# Nitrogen-controlled vacancy plateau in hafnium oxynitride

Nitrogen in a hafnium oxide gate dielectric must be charge-compensated, and oxygen vacancies can do it. The eight problems below derive how many doubly positive vacancies result, how many free electrons accompany them, and what changes when the metal gate withdraws oxygen.

**Conventions.** Defect charges are counted relative to the perfect oxide lattice. A nitride ion N$^{3-}$ on the site of an O$^{2-}$ ion has charge $-1$ and is written N$^-$. An empty oxygen site without trapped electrons has charge $+2$ and is written V$^{2+}$. Densities per volume are

- $N=[\mathrm{N}^-]$ and $v=[\mathrm{V}^{2+}]$,
- $n$ for conduction electrons and $h$ for holes.

The symbol $p$ is the oxygen pressure divided by the standard pressure, so it has no unit. The elementary charge is $q>0$.

**Premises.** The nitrogen content is fixed, and all of it is N$^-$. Oxygen, vacancies and electronic carriers are in equilibrium at the anneal temperature $T$. Defects are dilute, do not interact and do not form pairs. Electrons and holes are nondegenerate. Singly positive vacancies are left out of the model; neutral ones enter in Problem 5.

## Problem 1. What does neutrality demand?

Write the charge balance of the oxynitride and find $v$ when N$^-$ dominates the negative charge.

**Solution.** Each vacancy contributes two positive charges, and each hole contributes one. Each nitrogen and each electron contributes one negative charge. Zero net charge means

$$2v+h=N+n .$$

Solving for the vacancy density gives

$$v=\frac N2\left(1+\frac{n-h}{N}\right).$$

If $n\ll N$ and $h\ll N$, the bracket tends to 1 and

$$v=\frac N2 .$$

This is the plateau. Neither the pressure nor a vacancy formation energy appears in it. Pressure can enter through $n$ and $h$ alone, and both are small against $N$ by premise.

Counting ions gives the same ratio. Two N$^{3-}$ ions carry the charge of three O$^{2-}$ ions. Replacing three oxygen ions by two nitride ions therefore leaves one site empty: one vacancy for two nitrogens.

## Problem 2. How does oxygen pressure couple to electrons?

Removing a lattice oxygen follows the reaction

$$\mathrm{O_{lattice}}\rightleftharpoons \mathrm{V}^{2+}+2e^-+\tfrac12\mathrm{O_2}.$$

Derive its equilibrium law from the free energy.

**Solution.** Let $G$ be the standard free energy of this reaction. Its reference states are the oxygen site density $N_O$ for vacancies, the effective conduction-band density of states $N_c$ for electrons, and $p=1$ for the gas.

Per volume, the part of the free energy that depends on $v$ is

$$f=v\left(G+\tfrac12 kT\ln p\right)+kT\,v\left(\ln\frac{v}{N_O}-1\right)+kT\,n\left(\ln\frac{n}{N_c}-1\right).$$

The first term pays for the reaction and for releasing half an O$_2$ molecule at pressure $p$. The second is the mixing term of dilute vacancies, and the third is that of nondegenerate electrons.

Consider the reaction at fixed $N$ and fixed $h$. Neutrality then ties the electrons to the vacancies, with $dn/dv=2$. Setting $df/dv=0$ gives

$$G+\tfrac12kT\ln p+kT\ln\frac{v}{N_O}+2kT\ln\frac{n}{N_c}=0 .$$

Collecting the logarithms and exponentiating yields

$$\kappa=n^2\,v\,p^{1/2},\qquad \kappa=N_ON_c^2\,e^{-G/kT}.$$

Since $p$ has no unit, $\kappa$ has the unit of a density cubed. The square on $n$ records the two electrons left behind by each oxygen atom. A local electrostatic potential $\phi$ adds $+2q\phi$ for the vacancy and $-2q\phi$ for the two electrons. The sum is zero, so the law keeps its form when the film potential shifts.

## Problem 3. How many electrons accompany the plateau?

Combine the two previous results, and find how $n$ responds to pressure and to nitrogen.

**Solution.** Put $v=N/2$ into the equilibrium law:

$$n^2\,\frac N2\,p^{1/2}=\kappa .$$

The positive root is

$$n=\sqrt{\frac{2\kappa}{N}}\;p^{-1/4}.$$

Taking logarithms gives the two sensitivities

$$\frac{\partial\ln n}{\partial\ln p}=-\frac14,\qquad \frac{\partial\ln n}{\partial\ln N}=-\frac12 .$$

A pressure lower by a factor of 16 doubles the electron density and leaves $v$ unchanged. Four times as much nitrogen halves the electron density and makes $v$ four times as large. On the plateau, nitrogen sets the charged vacancies, while nitrogen and oxygen pressure together set the electrons.

## Problem 4. Where does the plateau end?

Find the limits at low and at high oxygen pressure. Let $nh=K_i$ be the electron–hole equilibrium, with intrinsic density $n_i=\sqrt{K_i}$.

**Solution, low pressure.** Here holes are neglected, so $2v=N+n$. Define $x=n/N$ and insert this balance into $\kappa=n^2vp^{1/2}$:

$$x^2(1+x)=s,\qquad s=\frac{2\kappa}{N^3p^{1/2}} .$$

Since $1+x>1$, the root obeys $x<\sqrt s$. The vacancy density is therefore bounded on both sides:

$$\frac N2<v<\frac N2\left(1+\sqrt s\right).$$

For small $s$, the root is $x=\sqrt s-s/2+\dots$, whose first term is the plateau formula of Problem 3. For large $s$, it tends to $x=s^{1/3}$. Electrons then balance the vacancies, and

$$n=(2\kappa)^{1/3}p^{-1/6},\qquad v=\frac n2 .$$

The two limiting laws for $v$ cross at $s=1$, which defines the low-pressure edge:

$$p_{\rm low}^{1/2}=\frac{2\kappa}{N^3}.$$

**Solution, high pressure.** Here electrons are neglected in the charge balance, so $2v=N-h$. When holes take over the compensation, $h=N$ to leading order and $n=K_i/N$. The equilibrium law gives

$$v=\frac{\kappa N^2}{K_i^2\,p^{1/2}} .$$

Setting this equal to $N/2$ defines the high-pressure edge:

$$p_{\rm high}^{1/2}=\frac{2\kappa N}{K_i^2}.$$

**Width.** Dividing the edges and squaring gives

$$\frac{p_{\rm high}}{p_{\rm low}}=\left(\frac{N}{n_i}\right)^8 .$$

The reaction constant $\kappa$ has cancelled. It places the plateau on the pressure axis but does not affect its width. Ten times as much nitrogen widens the plateau by eight decades of pressure.

The edge formulas need nondegenerate carriers up to $n=N$ and $h=N$, hence $N$ well below both band densities of states. For larger $N$, the conditions $n\ll N$ and $h\ll N$ can still be tested at a chosen pressure, as in Problem 7.

## Problem 5. Do neutral vacancies break the plateau?

A V$^{2+}$ can capture two electrons and become V$^0$. Let this lower the free energy by $2\varepsilon$ relative to two electrons in the conduction-band reference state. Find $[\mathrm V^0]$.

**Solution.** Equilibrium of $\mathrm V^{2+}+2e^-\rightleftharpoons\mathrm V^0$ gives

$$[\mathrm V^0]=v\left(\frac{n}{N_c}\right)^2e^{2\varepsilon/kT}.$$

The product $vn^2$ equals $\kappa p^{-1/2}$, so

$$[\mathrm V^0]=\frac{\kappa}{N_c^2}\,e^{2\varepsilon/kT}\,p^{-1/2}=N_O\,e^{-(G-2\varepsilon)/kT}\,p^{-1/2}.$$

Nitrogen has dropped out. A neutral vacancy adds nothing to the charge balance, so $v=N/2$ survives. The total vacancy density on the plateau is

$$[\mathrm V]_{\rm total}=\frac N2+N_O\,e^{-(G-2\varepsilon)/kT}\,p^{-1/2}.$$

The plateau thus belongs to the doubly positive vacancies. The total is flat as long as the second term is small against the first.

## Problem 6. What pressure does a scavenging gate impose?

The gate metal M takes oxygen from the dielectric and forms an oxide. Metal and oxide coexist as pure phases. Express $p$ and $n$ through the free energy of that oxidation.

**Solution.** Write the reaction per oxygen atom as

$$y\,\mathrm M+\tfrac12\mathrm{O_2}\rightleftharpoons \mathrm M_y\mathrm O,$$

and call its standard free energy $g$. Pure phases have unit activity, so equilibrium requires $g=\tfrac12kT\ln p$, or

$$p^{1/2}=e^{g/kT}.$$

A more negative $g$ means a stronger scavenger and a lower $p$. This $p$ expresses the oxygen chemical potential at the gate; no gas needs to be present. Insert it, together with $\kappa$ from Problem 2, into the plateau formula:

$$n=N_c\sqrt{\frac{2N_O}{N}}\;\exp\left(-\frac{G+g}{2kT}\right).$$

The sum $G+g$ is the standard free energy of moving one oxygen atom from the dielectric into the gate while leaving V$^{2+}$ and two electrons. Half of this sum appears in the exponent because $n$ enters the equilibrium law squared.

## Problem 7. Apply the result to a nitrided film under two gates

A model of plasma-nitrided HfO$_2$ is annealed at 1200 K with $N=$ 10²¹ cm$^{-3}$. Compare two scavenging gates, then remove the nitrogen.

The following parameters are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| Oxygen site density $N_O$ | 5 × 10²² cm$^{-3}$ |
| Conduction-band density of states $N_c$ | 10²⁰ cm$^{-3}$ |
| Valence-band density of states $N_v$ | 10²⁰ cm$^{-3}$ |
| Band gap $E_g$ | 5.5 eV |
| Vacancy reaction free energy $G$ | 7 eV |
| Capture energy per electron $\varepsilon$ | 1 eV |
| Oxidation free energy $g$, milder gate | −3 eV |
| Oxidation free energy $g$, stronger gate | −4 eV |

**Solution.** The reaction constant is $\kappa=$ 2.00 × 10³³ cm$^{-9}$. For nondegenerate carriers, $K_i=N_cN_ve^{-E_g/kT}$. Problems 3, 5 and 6 then give the following equilibrium densities:

| Quantity | Milder gate | Stronger gate |
|---|---|---|
| $p$ | 6.33 × 10⁻²⁶ | 2.52 × 10⁻³⁴ |
| $n$ in cm$^{-3}$ | 3.98 × 10¹² | 5.02 × 10¹⁴ |
| $[\mathrm V^{2+}]$ in cm$^{-3}$ | 5.00 × 10²⁰ | 5.00 × 10²⁰ |
| $[\mathrm V^0]$ in cm$^{-3}$ | 1.99 × 10¹⁴ | 3.16 × 10¹⁸ |

The entries for V$^{2+}$ come from solving the full balance $2v+h=N+n$ together with both equilibrium laws. They agree with $N/2$ for both gates. Under the stronger gate, $n/N$ is 5.02 × 10⁻⁷ and $h/N$ is 1.59 × 10⁻¹⁹, which confirms the two conditions of Problem 1.

Going from the milder to the stronger gate multiplies $n$ by 126, while V$^{2+}$ stays on its plateau. The neutral vacancies increase by the square of that factor. Under the stronger gate they still amount to 0.631 percent of the V$^{2+}$ density, so the total vacancy density is also close to $N/2$.

**Without nitrogen.** Set $N=0$ and keep the stronger gate. Electrons now balance the vacancies, and Problem 4 gives

$$n=(2\kappa)^{1/3}p^{-1/6}.$$

This is 6.31 × 10¹⁶ cm$^{-3}$, with half as many V$^{2+}$: 3.16 × 10¹⁶ cm$^{-3}$. Adding the nitrogen thus lowers the electron density by a factor of 126 and raises the V$^{2+}$ density by a factor of 1.58 × 10⁴. The neutral vacancy density is the same in both films, because $N$ does not enter it.

Removing the nitrogen takes the V$^{2+}$ density off its plateau, as the plot of the vacancy densities against the oxidation free energy $g$ of the gate shows, at 1200 K and, for the nitrided film, $N=$ 10²¹ cm$^{-3}$. With nitrogen, V$^{2+}$ stays at $N/2$ over the whole range; without it, V$^{2+}$ lies far lower and rises as the gate becomes a stronger scavenger, toward more negative $g$. The neutral vacancies rise more steeply still, but remain below the plateau.

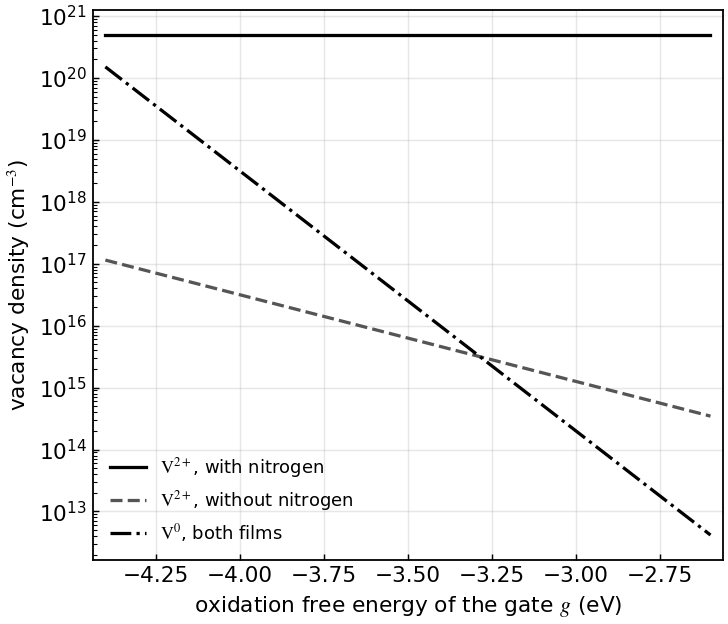

## Problem 8. What does the plateau mean for a thin film and its ageing?

The film is 4 nm thick. Its relative permittivity is assumed to be 20. First test how far electric fields at its two faces can disturb the plateau. Then find the threshold shift when the vacancies capture electrons during operation.

**Solution, neutrality.** Let $F$ be the field pointing from gate to channel, and $\Delta F$ its value at the channel-side face minus its value at the gate-side face, both inside the film. With $n$ and $h$ neglected, Gauss's law gives

$$\epsilon\,\Delta F=q\,d\,(2\bar v-N),$$

where $\bar v$ is the average over the thickness, $d$ is the film thickness and $\epsilon$ is its permittivity. Hence

$$\bar v=\frac N2+\frac{\epsilon\,\Delta F}{2qd}.$$

For an assumed field difference of 10⁶ V/cm during the anneal, the average departs from $N/2$ by 2.76 percent. At equal $\Delta F$, the relative departure scales as $1/(Nd)$, so thinner films and lower nitrogen contents then follow the plateau less closely.

**Solution, ageing.** Assume that cooling freezes the defects in place with $v=N/2$ throughout the film. Each V$^{2+}$ can take two electrons, so the capture capacity per volume is

$$2v=N .$$

Let a fraction $f$ of this capacity fill uniformly during operation. The added charge density is $\rho=-qfN$. At fixed channel charge, a layer of thickness $dx$ at distance $x$ from the gate changes the required gate voltage by $-\rho x\,dx/\epsilon$. Integration over the film gives

$$\Delta V_T=\int_0^d\frac{qfN\,x}{\epsilon}\,dx=\frac{qfNd^2}{2\epsilon}.$$

The shift is positive because the captured charge is negative. For an assumed filling of $f=$ 0.01, it is 72.4 mV.

At equal $f$, both gates of Problem 7 give the same shift, since both leave the film on the plateau. Halving the nitrogen halves the capture capacity and, at equal $f$, the shift.  The gate's oxygen affinity acts on the free electrons and on the neutral vacancies:

$$[\mathrm V^{2+}]=\frac{[\mathrm N^-]}2,\qquad n=\sqrt{\frac{2\kappa}{[\mathrm N^-]}}\;p^{-1/4},\qquad [\mathrm V^0]\propto p^{-1/2}.$$